# How far do the electrons move?

A model crystal consists of rows of fixed positive ions, one per period $a=0.30$ nm, with electrons that don't interact with one another. Their quantum states were calculated for a finite slab, first without a field and then with one pointing right.

Cut one neutral cell from the middle of the slab, with its left boundary at $x_0$. The figure shows the cell's dipole per volume, $P$, and its change $\Delta P$ in the field. The dashed line in (b) is the true bulk change.

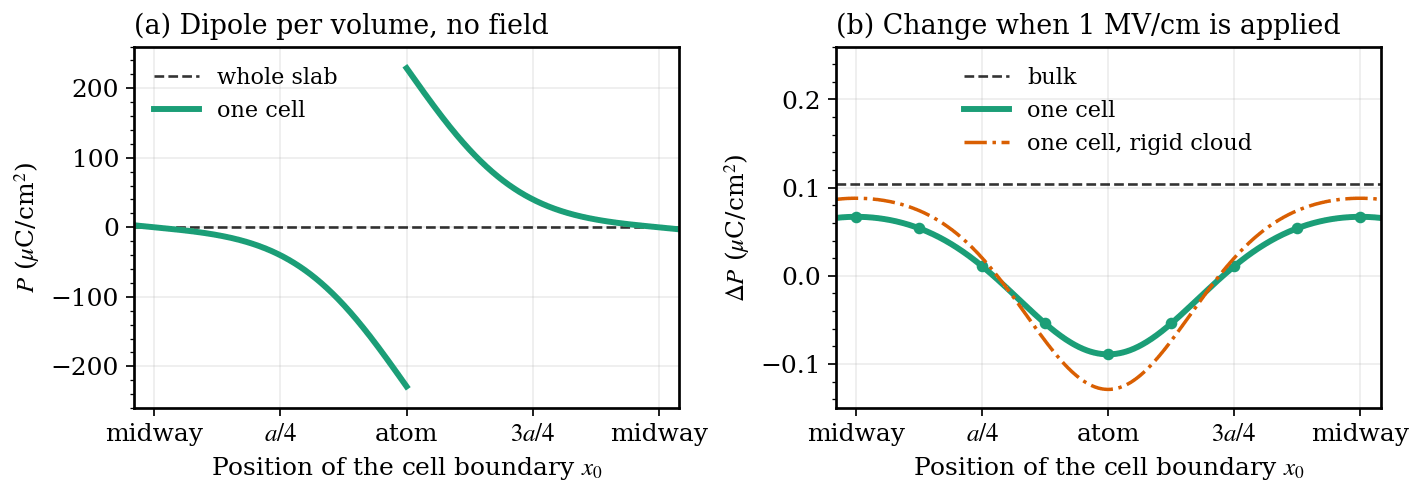

Let $D(x_0)$ be the charge per area that the field drives through the plane at $x_0$. It enters the cell at one end and leaves at the other, a distance $a$ away, so the cell's $\Delta P$ is too small by $D(x_0)$. The orange curve shows what the cell would give if the electron cloud shifted rigidly, with the same bulk change.

## Questions

1. Use both panels to find the average distance $u$ that the electrons move.
2. Define the local displacement as the charge driven through a plane divided by the electron charge density there. Find its size midway between atoms and at an atom.

## Solution

**1.** The jump in (a) weighs the ion. When the boundary passes an ion of charge $Q$, the ion drops out at the left and its copy enters a distance $a$ to the right. With $A$ the cell's cross-section, $P$ jumps by $Qa/(aA)=Q/A$. The jump runs from about $-230$ to $+230$, so $Q/A\approx460$ μC/cm².

The cell is neutral, so its electrons carry $-Q$. Moving them left by an average distance $u$ changes the bulk polarization by $(Q/A)(u/a)$. The dashed line in (b) lies at about 0.104 μC/cm², so

$$u=a\,\frac{0.104}{460}\approx6.8\times10^{-5}\ \text{nm}=0.068\ \text{pm}.$$

This is far smaller than an atom.

**2.** In (b), $D$ is the vertical distance from the dashed line down to a curve. In μC/cm²:

| Plane | $D$, computed (teal) | $D$, rigid (orange) | Ratio |
|---|---|---|---|
| midway | $0.104-0.067=0.037$ | $0.104-0.088=0.016$ | 2.3 |
| atom | $0.104+0.089=0.193$ | $0.104+0.129=0.233$ | 0.83 |

Both columns refer to the same electron density at a given plane, so the ratio is the local displacement divided by $u$:

- midway: $2.3\times0.068\approx0.16$ pm
- atom: $0.83\times0.068\approx0.06$ pm

The midway ratio is the less certain, because it rests on a small difference between readings.

So the cloud deforms: its sparse part moves farthest. More charge still crosses the atomic plane, because the density there is much higher. But even the tidy cut midway between atoms misses $0.037/0.104$, over a third of the bulk response, about twice what the low density there suggests.